\section{Axial decay with back-diffusion and the side-arm limit}

A gauge port is a side arm: atoms enter at its mouth, diffuse along it and recombine on its wall. The axial density profile of nitrogen atoms in such a port is derived here from a diffusion equation and a wall condition, first with a plug flow and then for stagnant gas. The result is then inverted to obtain the recombination coefficient of the wall.

\subsection{Premises and conventions}

The port is a straight cylinder of radius $R$. The coordinate $x$ runs along its axis from the mouth at $x=0$ into the port, and $r$ is the distance from the axis. The following premises hold throughout.

\begin{enumerate}
\item The N atoms are dilute in a carrier gas of uniform temperature $T$ and pressure. Their diffusivity $D$ is constant, and their recombination does not alter the motion of the carrier.
\item The carrier moves with a plug velocity $u$, the same at every $r$. Positive $u$ points into the port.
\item The state is steady and axially symmetric, and atoms are neither made nor lost in the gas volume.
\item An N atom that strikes the wall fails to return as an atom with probability $\gamma$, the recombination coefficient. This probability is the same at every point of the wall.
\item At the wall, the velocity distribution of the atoms is a Maxwell distribution plus a part that is odd in the velocity component normal to the wall.
\item The density over the mouth has the radial shape of the lowest radial mode, which is derived below.
\end{enumerate}

With $n(r,x)$ the number density of N atoms, their flux is $-D\nabla n+un\,\hat{\mathbf x}$. In the steady state its divergence vanishes:
\begin{equation}
D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2 n}{\partial x^2}\right]-u\frac{\partial n}{\partial x}=0 .
\label{eq:pde}
\end{equation}

\subsection{The wall condition}

Let $J$ be the net flux of atoms into the wall and $n_w$ the density next to it. The Maxwell part of the distribution sends the same one-way flux in both directions. With $m$ the atomic mass and $v$ the normal velocity component, this flux is
\begin{equation}
n_w\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=n_w\sqrt{\frac{k_BT}{2\pi m}}=\frac{n_w\bar v}{4},
\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:oneway}
\end{equation}
The odd part, multiplied by $v$, is even in $v$. The atoms moving toward the wall and those moving away therefore contribute equally to the net flux, $J/2$ each. The incident and returning one-way fluxes are
\begin{equation}
\Gamma_{\rm in}=\frac{n_w\bar v}{4}+\frac J2,\qquad
\Gamma_{\rm out}=\frac{n_w\bar v}{4}-\frac J2 .
\end{equation}
By the definition of $\gamma$, $J=\gamma\,\Gamma_{\rm in}$. Inserting $\Gamma_{\rm in}$ and collecting the terms in $J$ gives $J(1-\gamma/2)=\gamma n_w\bar v/4$, or
\begin{equation}
J=s\,n_w,\qquad s=\frac{\gamma\bar v}{2(2-\gamma)} .
\label{eq:s}
\end{equation}
The quantity $s$ is a velocity that describes the wall. Solving $2s(2-\gamma)=\gamma\bar v$ for $\gamma$ yields the inverse relation
\begin{equation}
\gamma=\frac{4s}{\bar v+2s} .
\label{eq:gammas}
\end{equation}
At the cylindrical wall the net flux is carried by radial diffusion, so that
\begin{equation}
-D\left.\frac{\partial n}{\partial r}\right|_{r=R}=s\,n(R,x).
\label{eq:robin}
\end{equation}

\subsection{From the radial mode to a first-order loss rate}

Try a product $n=X(x)\,\rho(r)$ in Eq.~\eqref{eq:pde}. After division by $Dn$, the radial term depends on $r$ alone and the remaining terms on $x$ alone, so each is constant. Call the radial constant $-\beta^2$:
\begin{equation}
\frac1r\left(r\rho'\right)'=-\beta^2\rho .
\end{equation}
The sign follows from the wall condition. Integrating $(r\rho')'=-\beta^2r\rho$ from $0$ to $R$ gives $R\rho'(R)=-\beta^2\int_0^R\rho\,r\,dr$. For a positive density and $s>0$, the left side is negative by Eq.~\eqref{eq:robin}, which requires $\beta^2>0$. The solution that is finite on the axis is $\rho=J_0(\beta r)$, with $J_0$ the Bessel function of order zero. Since $J_0'=-J_1$, the wall condition becomes
\begin{equation}
s=D\beta\,\frac{J_1(\beta R)}{J_0(\beta R)} .
\label{eq:eigen}
\end{equation}

This equation fixes $\beta$. Let $j_1<j_2<\dots$ be the positive zeros of $J_0$. The logarithmic derivative of the product $J_0(z)=\prod_m(1-z^2/j_m^2)$ gives
\begin{equation}
\frac{zJ_1(z)}{J_0(z)}=\sum_{m=1}^\infty\frac{2z^2}{j_m^2-z^2} .
\label{eq:sum}
\end{equation}
For $0<z<j_1$ every term on the right increases with $z$. The sum rises from zero at $z=0$ without bound as $z\to j_1$, so Eq.~\eqref{eq:eigen} has one root $\beta R$ in this interval for each $s>0$. It is the lowest root, and its mode is positive across the whole section. This is the radial shape named in the last premise.

The axial factor obeys
\begin{equation}
DX''-uX'-kX=0,\qquad k=D\beta^2 .
\label{eq:axial}
\end{equation}
The section-averaged density,
\begin{equation}
N(x)=\frac{2}{R^2}\int_0^R n\,r\,dr=X(x)\,\frac{2J_1(\beta R)}{\beta R},
\end{equation}
is proportional to $X$ and satisfies the same equation. Thus $k$ is the first-order loss rate of the averaged density, and it contains both the transport to the wall and the reaction on it.

To relate $k$ to the wall, eliminate one factor of $D\beta$ with Eq.~\eqref{eq:eigen}:
\begin{equation}
k=\frac{2s}{R}\,\Phi(\beta R),\qquad
\Phi(z)=\frac{zJ_0(z)}{2J_1(z)} .
\label{eq:kwall}
\end{equation}
The factor $\Phi$ is the ratio $n(R,x)/N(x)$ of wall density to mean density. From Eq.~\eqref{eq:sum}, $1/\Phi=\sum_m4/(j_m^2-z^2)$. The coefficient of $z^2$ in the product for $J_0$ gives $\sum_m 1/j_m^2=1/4$, hence $\Phi<1$ for $0<z<j_1$ and $\Phi\to1$ as $z\to0$. Expanding both Bessel functions to the next order,
\begin{equation}
\frac1{\Phi(z)}=\frac{1-z^2/8+\dots}{1-z^2/4+\dots}=1+\frac{z^2}{8}+O(z^4).
\label{eq:phi}
\end{equation}
In the limit of small $\beta R$ and small $\gamma$, therefore, $k\to2s/R\to\gamma\bar v/(2R)$.

\subsection{Axial decay in a moving gas}

Let the port first extend to $x\to\infty$. Inserting $N\propto e^{-ax}$ in Eq.~\eqref{eq:axial} gives
\begin{equation}
Da^2+ua-k=0 .
\label{eq:quad}
\end{equation}
The product of the two roots is $-k/D<0$, so one root is positive and one negative. The negative root describes a density that grows without bound along the port. A bounded density retains the positive root,
\begin{equation}
a=\frac{-u+\sqrt{u^2+4kD}}{2D} .
\label{eq:a}
\end{equation}
For $u>0$ a factor $u$ can be taken out of the square root:
\begin{equation}
\boxed{\,N(x)=N(0)\,e^{-ax},\qquad
a=\frac{u}{2D}\left(\sqrt{1+\frac{4kD}{u^2}}-1\right),\qquad u>0.\,}
\label{eq:main}
\end{equation}

A balance over the whole port confirms the root. The atoms entering per unit area and time are $uN(0)-DN'(0)=(u+Da)N(0)$. The atoms lost are $\int_0^\infty kN\,dx=kN(0)/a$. Equality of the two is Eq.~\eqref{eq:quad} divided by $a$.

Axial diffusion lengthens the reach of atoms carried into the port. For $u>0$, Eq.~\eqref{eq:quad} can be written as
\begin{equation}
a=\frac ku-\frac{Da^2}{u}<\frac ku ,
\end{equation}
where $k/u$ is the decay constant that follows from convection and the same loss rate $k$ without axial diffusion.

If the gas flows out of the port toward the mouth, $u=-w$ with $w>0$, and atoms enter by diffusion against the flow. The factor taken out of the square root in Eq.~\eqref{eq:a} is then $w$, and
\begin{equation}
a=\frac{w}{2D}\left(\sqrt{1+\frac{4kD}{w^2}}+1\right)>\frac wD .
\end{equation}
The sign in front of the one has changed. In the limit $k\to0$ this back-diffusion profile keeps the finite decay constant $w/D$: the outward flow alone confines the atoms near the mouth.

\subsection{The stagnant limit}

As $u\to0$, the boxed expression is a product of a vanishing and a diverging factor. Multiplying numerator and denominator of Eq.~\eqref{eq:a} by $u+\sqrt{u^2+4kD}$ removes the difficulty:
\begin{equation}
a=\frac{2k}{u+\sqrt{u^2+4kD}}\;\longrightarrow\;\sqrt{\frac kD}\qquad(u\to0).
\label{eq:stag}
\end{equation}
Since $k=D\beta^2$, the stagnant decay constant equals the radial constant, $a=\beta$. The next term follows from the derivative of Eq.~\eqref{eq:a} at $u=0$:
\begin{equation}
a=\sqrt{\frac kD}-\frac{u}{2D}+O(u^2).
\end{equation}
A weak flow into the port thus flattens the profile, and a weak flow out of it steepens the profile. For a measured $a$, Eq.~\eqref{eq:quad} gives $k=Da^2(1+u/(Da))$. Treating the gas as stagnant therefore gives too small a loss rate if $u>0$ and too large a loss rate if $u<0$.

\subsection{A port with a closed end}

Now let an impermeable end plate close the port at $x=L$. With a carrier of uniform density in steady motion, no net gas can pass any section, so $u=0$. The plate has the same recombination coefficient as the side wall, and the wall law \eqref{eq:s} applied to it reads $-DN'(L)=sN(L)$. The radial shape is common to both sides of this condition, so the single mode still satisfies every boundary condition.

Let $y=L-x$ be the distance from the plate. The equation $N''=a^2N$ has the solutions $\cosh ay$ and $\sinh ay$. Write $N\propto f(y)$ with
\begin{equation}
f(y)=\cosh ay+\eta\sinh ay .
\end{equation}
Because $d/dx=-d/dy$, the end condition is $Df'(0)=sf(0)$, or $Da\eta=s$. With Eq.~\eqref{eq:eigen} and $\beta=a$,
\begin{equation}
\frac{N(x)}{N(0)}=\frac{f(L-x)}{f(L)},\qquad
\eta=\frac{s}{Da}=\frac{J_1(aR)}{J_0(aR)} .
\label{eq:closed}
\end{equation}
Splitting the hyperbolic functions into exponentials shows how the plate changes the simple decay:
\begin{equation}
f(y)=\frac{1+\eta}{2}\,e^{ay}\left(1+\frac{1-\eta}{1+\eta}\,e^{-2ay}\right).
\label{eq:reflect}
\end{equation}
The first factor varies as $e^{-ax}$. The bracket adds a reflected part, which vanishes for $\eta=1$ and decreases exponentially with distance from the plate. For $\eta<1$ the bracket is largest at the plate, so the density falls more slowly than $e^{-ax}$.

\subsection{From a profile to the recombination coefficient}

Let $q=N(x_2)/N(x_1)$ be the density ratio measured at two positions $x_1<x_2$ in a closed port. A detector whose signal is proportional to $N$, with the same factor at both positions, supplies this ratio without an absolute calibration. By Eq.~\eqref{eq:closed}, $a$ solves
\begin{equation}
\frac{\cosh a(L-x_2)+\eta\sinh a(L-x_2)}
{\cosh a(L-x_1)+\eta\sinh a(L-x_1)}=q,\qquad
\eta=\frac{J_1(aR)}{J_0(aR)} .
\label{eq:solve}
\end{equation}

There is at most one solution with $0<aR<j_1$. To show this, put $G(y)=f'(y)/f(y)$. From $f''=a^2f$ it follows that
\begin{equation}
G'=a^2-G^2,\qquad G(0)=a\,\frac{J_1(aR)}{J_0(aR)},\qquad
\ln\frac1q=\int_{L-x_2}^{L-x_1}G\,dy .
\label{eq:riccati}
\end{equation}
By Eq.~\eqref{eq:sum}, $G(0)$ increases with $a$. Take two values $a_1<a_2$ with functions $G_1$ and $G_2$, and let $W=G_2-G_1$. Then $W(0)>0$ and
\begin{equation}
W'+(G_1+G_2)W=a_2^2-a_1^2>0 .
\end{equation}
Multiplication by the positive integrating factor $P=\exp\int_0^y(G_1+G_2)\,dy'$ turns the left side into $(PW)'$ and leaves the right side positive. Hence $PW$ increases from a positive value and $W>0$ for all $y\ge0$. The integral in Eq.~\eqref{eq:riccati} therefore grows with $a$, and two different values of $a$ cannot give the same $q$.

The wall velocity and the recombination coefficient follow from Eqs.~\eqref{eq:eigen} and \eqref{eq:gammas}:
\begin{equation}
\boxed{\,s=Da\,\frac{J_1(aR)}{J_0(aR)},\qquad
\gamma=\frac{4s}{\bar v+2s}.\,}
\label{eq:result}
\end{equation}
Equation~\eqref{eq:solve} contains lengths and the ratio $q$, but not $D$. The profile thus determines $a$, and with it $k/D=a^2$ and $s/D$. To obtain $\gamma$, the diffusivity and the thermal speed must be supplied as well.

For small $aR$, small $\gamma$ and an end plate far beyond both positions, the result reduces to
\begin{equation}
\gamma\simeq\frac{2RDa^2}{\bar v},\qquad
a\simeq\frac{\ln(1/q)}{x_2-x_1} .
\label{eq:simple}
\end{equation}

\subsection{Illustration: N atoms in a stagnant steel gauge port}

Consider a model of a closed steel gauge port with $R=8$~mm and $L=40$~mm at $T=300$~K. The diffusivity of N atoms in the carrier at the port pressure is assumed to be $D=200$~cm$^2$/s. The constructed readings at $x_1=5$~mm and $x_2=25$~mm have the ratio $q=0.13$. The side wall and the end plate share one value of $\gamma$, and all the premises above apply.

\emph{Thermal speed.} With $m=14.007$~amu, Eq.~\eqref{eq:oneway} gives $\bar v=673$~m/s.

\emph{Decay constant.} The root of Eq.~\eqref{eq:solve} is $aR=0.823$. Hence $a=1.03$~cm$^{-1}$, and the decay length is $1/a=9.72$~mm. The end-plate parameter is $\eta=0.451$. It is below one, so the plate flattens the profile.

\emph{Loss rate and wall velocity.} The stagnant relation gives $k=Da^2=212$~s$^{-1}$. Equation~\eqref{eq:result} gives $s=0.927$~m/s.

\emph{Recombination coefficient.} The second part of Eq.~\eqref{eq:result} then yields
\begin{equation}
\gamma=0.00549 .
\end{equation}

The limiting formulas \eqref{eq:simple}, applied to the same readings, give $a=1.02$~cm$^{-1}$ and $\gamma=0.00495$, which is lower by 10\,\%. Two causes act in this direction: the reflected part in Eq.~\eqref{eq:reflect} lowers the apparent decay constant, and the wall density lies below the mean density by the factor $\Phi=0.913$. Since $s$ is proportional to $D$ at fixed readings, the value of $\gamma$ rests on the assumed diffusivity and belongs to this model port.

The density ratio $q$ is varied in the plot of $\gamma$ from the full closed-port result and from the limiting formulas \eqref{eq:simple}, with $R=8$~mm, $L=40$~mm, $x_1=5$~mm, $x_2=25$~mm, $T=300$~K and $D=200$~cm$^2$/s held fixed. The limiting formulas give too small a $\gamma$ over the whole range shown, and on the logarithmic scale the two curves lie closest at intermediate $q$. They separate toward large $q$, where the decay is weak and the reflected part matters, and toward small $q$, where the wall density falls well below the mean density.

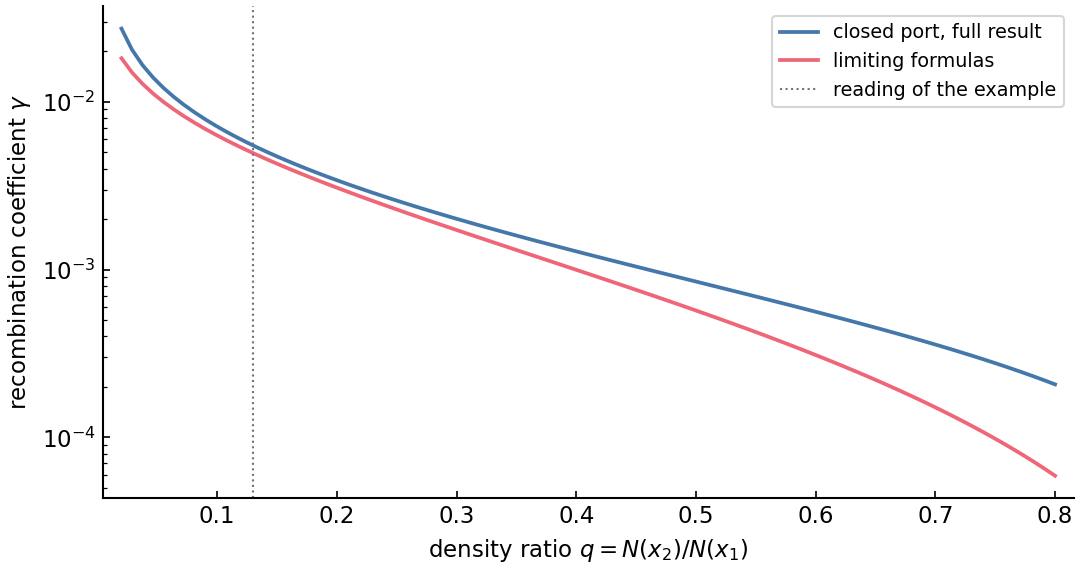

